# Leakage of a TE slab mode through a finite buried oxide

## Structure, conventions, result

A planar film guides light above an oxide of finite thickness $d$. Below the oxide lies a substrate whose index exceeds the effective index of the mode. The evanescent tail reaches the substrate and becomes a propagating wave there, so the mode loses power although no layer absorbs.

- $x$ points down into the substrate; the layers are uniform along $y$ and $z$.
- Top cladding: $x<-h$, index $n_c$. Core: $-h<x<0$, index $n_f$. Oxide: $0<x<d$, index $n_{ox}$. Substrate: $x>d$, index $n_{sub}$.
- All media are isotropic, nonmagnetic and lossless. Cladding and substrate are half-spaces.
- TE field: $E_y=E(x)\,e^{i(\beta z-\omega t)}$, with $k_0=\omega/c=2\pi/\lambda$.
- Power decays as $e^{-\alpha z}$, hence $\alpha=2\,\mathrm{Im}\,\beta$.

In each layer $E''+(k_0^2n^2-\beta^2)E=0$. Define

$$\kappa=\sqrt{k_0^2n_f^2-\beta^2},\qquad \gamma=\sqrt{\beta^2-k_0^2n_{ox}^2},$$

$$\delta=\sqrt{\beta^2-k_0^2n_c^2},\qquad q=\sqrt{k_0^2n_{sub}^2-\beta^2}.$$

For $d\to\infty$ there is a bound mode with real $\beta_0$, and all four quantities are real and positive there. Both $E$ and $E'$ are continuous at each interface, because $E_y$ and $H_z\propto E'$ are tangential.

**Result.** To leading order in $s=e^{-2\gamma d}$,

$$\boxed{\alpha=\frac{8\,q\,\kappa^2\gamma^2\,e^{-2\gamma d}}{\beta\,h_{\rm eff}\,(\kappa^2+\gamma^2)(\gamma^2+q^2)}},\qquad h_{\rm eff}=h+\frac1\gamma+\frac1\delta ,$$

with every quantity on the right evaluated at $\beta_0$.

## Derivation 1: complex root of the dispersion relation

Idea: the substrate changes the boundary condition at the bottom of the core. The changed condition shifts $\beta$ into the complex plane.

**Step 1. Field in the oxide.** Write

$$E=C\left[e^{-\gamma(x-d)}+r\,e^{\gamma(x-d)}\right].$$

The substrate carries the outgoing wave $e^{iq(x-d)}$, so $E'(d)=iqE(d)$:

$$-\gamma+\gamma r=iq(1+r)\quad\Rightarrow\quad r=\frac{\gamma+iq}{\gamma-iq}.$$

**Step 2. Condition seen by the core.** Define $\Gamma=-E'(0)/E(0)$. Inserting the oxide field gives

$$\Gamma=\gamma\,\frac{1-rs}{1+rs}=\gamma(1-2rs)+O(s^2).$$

For $d\to\infty$ this returns $\Gamma=\gamma$, the condition of the bound mode.

**Step 3. Dispersion relation.** In the core take $E=E_0\cos(\kappa x+\varphi)$.

- At $x=0$: $\kappa\tan\varphi=\Gamma$.
- At $x=-h$ the field joins $e^{\delta(x+h)}$, so $\kappa\tan(\kappa h-\varphi)=\delta$.

Eliminating $\varphi$, with mode number $m=0,1,\dots$,

$$\kappa h-\arctan\frac{\Gamma}{\kappa}-\arctan\frac{\delta}{\kappa}-m\pi=0 .$$

**Step 4. Slope of the unperturbed relation.** Let $F(\beta)$ be the left side with $\Gamma=\gamma(\beta)$. From the definitions,

$$\frac{d\kappa}{d\beta}=-\frac{\beta}{\kappa},\qquad \frac{d\gamma}{d\beta}=\frac{\beta}{\gamma},\qquad \frac{d\delta}{d\beta}=\frac{\beta}{\delta}.$$

Therefore

$$\frac{d}{d\beta}\arctan\frac{\gamma}{\kappa}=\frac{\kappa\beta/\gamma+\gamma\beta/\kappa}{\kappa^2+\gamma^2}=\frac{\beta}{\kappa\gamma},$$

and likewise for $\delta$. Hence

$$F'(\beta_0)=-\frac{\beta}{\kappa}\left(h+\frac1\gamma+\frac1\delta\right)=-\frac{\beta h_{\rm eff}}{\kappa}.$$

This is nonzero, so the root is simple and moves analytically with a small perturbation.

**Step 5. First-order shift.** At fixed $\beta$ the perturbation is $\Delta\Gamma=-2\gamma rs$. It changes the left side of the dispersion relation by

$$-\frac{\kappa}{\kappa^2+\gamma^2}\,\Delta\Gamma=\frac{2\kappa\gamma rs}{\kappa^2+\gamma^2}.$$

The sum of this term and $F'(\beta_0)\,\Delta\beta$ must vanish:

$$\Delta\beta=\frac{2\kappa^2\gamma\,r\,e^{-2\gamma d}}{\beta h_{\rm eff}(\kappa^2+\gamma^2)}.$$

**Step 6. Imaginary part.** Rationalising $r$,

$$r=\frac{\gamma^2-q^2+2i\gamma q}{\gamma^2+q^2}.$$

With $\mathrm{Im}\,r=2\gamma q/(\gamma^2+q^2)$, the relation $\alpha=2\,\mathrm{Im}\,\Delta\beta$ gives the boxed result. The real part gives the accompanying shift of the propagation constant,

$$\mathrm{Re}\,\Delta\beta=\frac{2\kappa^2\gamma(\gamma^2-q^2)\,e^{-2\gamma d}}{\beta h_{\rm eff}(\kappa^2+\gamma^2)(\gamma^2+q^2)} .$$

## Derivation 2: power balance

Idea: divide the power that crosses the oxide–substrate interface per unit length by the power that the mode carries. No complex root is sought.

**Step 1. Energy flux.** Faraday's law gives $\mathbf H=\nabla\times\mathbf E/(i\omega\mu_0)$. For the TE field,

$$H_x=-\frac{\beta E}{\omega\mu_0},\qquad H_z=\frac{E'}{i\omega\mu_0},$$

apart from the common phase factor. To leading order the time-averaged Poynting vector $\tfrac12\mathrm{Re}(\mathbf E\times\mathbf H^*)$ has the components

$$S_z=\frac{\beta}{2\omega\mu_0}|E|^2,\qquad S_x=\frac{q}{2\omega\mu_0}|E|^2\ \text{ at } x=d .$$

The second follows from $E'=iqE$ in the substrate.

**Step 2. Balance.** Let $P(z)$ be the power per unit width carried through $x<d$. No layer absorbs, and the field vanishes for $x\to-\infty$. In steady state

$$\frac{dP}{dz}=-S_x(d)\quad\Rightarrow\quad \alpha=\frac{S_x(d)}{P}=\frac{q\,|E(d)|^2}{\beta\int_{-\infty}^{d}|E|^2dx}.$$

Ending the integral at $x=d$ keeps the radiated wave out of $P$.

**Step 3. Guided power.** The substrate alters the boundary slope of the core field by a relative amount of order $s$. The bound mode is nondegenerate, so its profile in the core changes by order $s$ too. In the oxide, the product of the decaying and the growing part contributes a term of order $ds$ to the integral. Both vanish for $d\to\infty$, so the profile of the bound mode suffices:

- core: $E_0\cos(\kappa x+\varphi)$, $\tan\varphi=\gamma/\kappa$;
- oxide: $E_0\cos\varphi\;e^{-\gamma x}$;
- cladding: amplitude $E_0\cos\psi$ up to sign, decay constant $\delta$, with $\tan\psi=\delta/\kappa$ and $\kappa h=\varphi+\psi+m\pi$.

The core contributes

$$\int_{-h}^{0}E^2dx=E_0^2\left[\frac h2+\frac{\sin2\varphi+\sin2\psi}{4\kappa}\right]
=\frac{E_0^2}{2}\left[h+\frac{\gamma}{\kappa^2+\gamma^2}+\frac{\delta}{\kappa^2+\delta^2}\right].$$

The two tails contribute

$$\frac{E_0^2}{2}\left[\frac{\kappa^2}{\gamma(\kappa^2+\gamma^2)}+\frac{\kappa^2}{\delta(\kappa^2+\delta^2)}\right].$$

The $\gamma$ terms add to $1/\gamma$ and the $\delta$ terms to $1/\delta$. Thus

$$\int E^2dx=\tfrac12E_0^2h_{\rm eff}.$$

**Step 4. Field at the substrate.** The decaying part arrives at $x=d$ with amplitude $a=Ae^{-\gamma d}$, where

$$A^2=E_0^2\cos^2\varphi=\frac{E_0^2\kappa^2}{\kappa^2+\gamma^2}.$$

Let $b$ be the amplitude of the growing part at $x=d$ and $T$ that of the outgoing wave. Continuity of $E$ and $E'$ requires

$$a+b=T,\qquad -\gamma a+\gamma b=iqT .$$

Multiplying the first equation by $\gamma$ and subtracting the second gives $2\gamma a=(\gamma-iq)T$, so

$$|E(d)|^2=|T|^2=\frac{4\gamma^2}{\gamma^2+q^2}\,\frac{E_0^2\kappa^2}{\kappa^2+\gamma^2}\,e^{-2\gamma d}.$$

**Step 5. Ratio.** Insertion into the balance yields

$$\alpha=\frac{q}{\beta}\cdot\frac{2}{E_0^2h_{\rm eff}}\cdot\frac{4\gamma^2}{\gamma^2+q^2}\cdot\frac{E_0^2\kappa^2}{\kappa^2+\gamma^2}\,e^{-2\gamma d},$$

which is the boxed result. The factor 8 is 4 from the interface field times 2 from the mean of $\cos^2$.

## Model: nitride film on oxide on silicon

The vacuum wavelength is 1550 nm. The model assumes a film thickness of 400 nm and the indices $n_f=$ 2.0, $n_{ox}=$ 1.45, $n_c=$ 1 and $n_{sub}=$ 3.5. All results below belong to this model.

For $m=0$ the bound-mode relation $F(\beta_0)=0$ gives:

| Quantity | Value |
|---|---|
| $\beta_0/k_0$ | 1.7161 |
| $\kappa$ | 4.16 × 10⁶ m⁻¹ |
| $\gamma$ | 3.72 × 10⁶ m⁻¹ |
| $\delta$ | 5.65 × 10⁶ m⁻¹ |
| $q$ | 1.24 × 10⁷ m⁻¹ |
| $h_{\rm eff}$ | 846 nm |

At $d=$ 2000 nm the leakage is $\alpha=$ 0.267 m⁻¹. Since a power ratio in decibels is $10\log_{10}$ of the ratio, this equals $10\alpha/\ln10=$ 0.0116 dB/cm.

**Check without expansion in $s$.** Start with $E(-h)=1$, $E'(-h)=\delta$ and carry the field through core and oxide:

$$E(0)=\cos\kappa h+\frac{\delta}{\kappa}\sin\kappa h,\qquad E'(0)=\delta\cos\kappa h-\kappa\sin\kappa h,$$

$$E(d)=E(0)\cosh\gamma d+\frac{E'(0)}{\gamma}\sinh\gamma d,$$

$$E'(d)=\gamma E(0)\sinh\gamma d+E'(0)\cosh\gamma d .$$

The condition $E'(d)=iqE(d)$ is $G(\beta)=0$ with $G=\kappa\gamma\,[E'(d)-iqE(d)]$. The steps $\beta\to\beta-G(\beta)/G'(\beta_0)$, started at $\beta_0$ and with $G'(\beta_0)$ taken as a difference quotient, solve it for complex $\beta$. The loss is then $2\,\mathrm{Im}\,\beta$.

| $d$ (nm) | $\alpha$, boxed result (m⁻¹) | $\alpha$, complex root (m⁻¹) | Relative difference |
|---|---|---|---|
| 1000 | 454.97 | 456.18 | 0.0026 |
| 2000 | 0.26666 | 0.26666 | 3.1 × 10⁻⁶ |

**Oxide thickness.** Going from 1000 nm to 2000 nm divides the boxed loss by $e^{2\gamma(d_2-d_1)}=$ 1710. For a target loss $\alpha_t$, inversion of the result gives

$$d_t=\frac{1}{2\gamma}\ln\frac{\alpha\,e^{2\gamma d}}{\alpha_t},$$

where $\alpha e^{2\gamma d}$ does not depend on $d$. A target of 0.001 dB/cm needs $d_t=$ 2330 nm.

How does the oxide thickness needed for a target loss change with the film thickness? The plot shows the boxed result against $d$ for films of 300 nm, 400 nm and 500 nm, with the wavelength held at 1550 nm and the indices at their model values; the horizontal line marks the target of 0.001 dB/cm. A thicker film reaches the target with less oxide, and its loss falls more steeply with $d$.

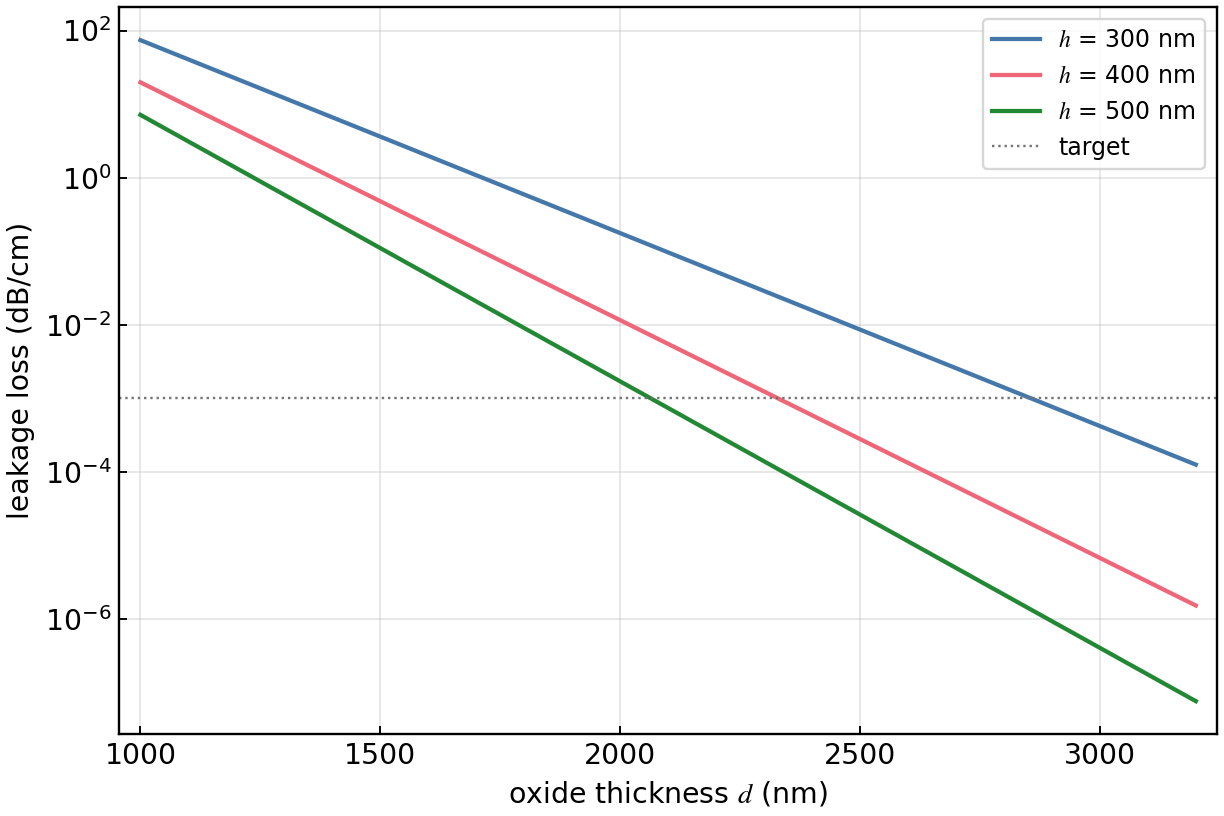

**Substrate index.** At fixed film, cladding and oxide, $n_{sub}$ enters through $q/(\gamma^2+q^2)$ alone. Its derivative with respect to $q$ is $(\gamma^2-q^2)/(\gamma^2+q^2)^2$. The model has $q>\gamma$, so a larger substrate index lowers the leakage: the stronger mismatch reduces $|E(d)|^2$ faster than the factor $q$ grows.

## What each route assumes

**Both routes**

- Isotropic, lossless, uniform layers and TE polarisation.
- A bound mode for $d\to\infty$, with $\beta_0$ above $k_0n_{ox}$ and $k_0n_c$ and below $k_0n_f$ and $k_0n_{sub}$.
- An outgoing wave in the substrate, with nothing returning from below.
- Thick oxide: $s\ll1$ and a shift small enough that $d\,|\Delta\gamma|\ll1$, so that $e^{-2\gamma d}$ may be evaluated at $\beta_0$.

**Derivation 1**

- The dispersion relation continues analytically to complex $\beta$, on the branch of $q$ that joins the positive real value.
- The root is simple, which $F'(\beta_0)\neq0$ proves.
- It needs no field normalisation or energy flux, and it yields $\mathrm{Re}\,\Delta\beta$ as well as $\alpha$.

**Derivation 2**

- Energy is conserved in steady state, so the power lost from $x<d$ equals the flux through $x=d$.
- The bound-mode profile replaces the leaky profile in $P$ and fixes the amplitude that arrives at the substrate.
- It needs no derivative of the dispersion relation, and it yields $\alpha$ but not $\mathrm{Re}\,\Delta\beta$.

The length $h_{\rm eff}$ enters the first route as a slope of the dispersion relation and the second as a normalisation integral.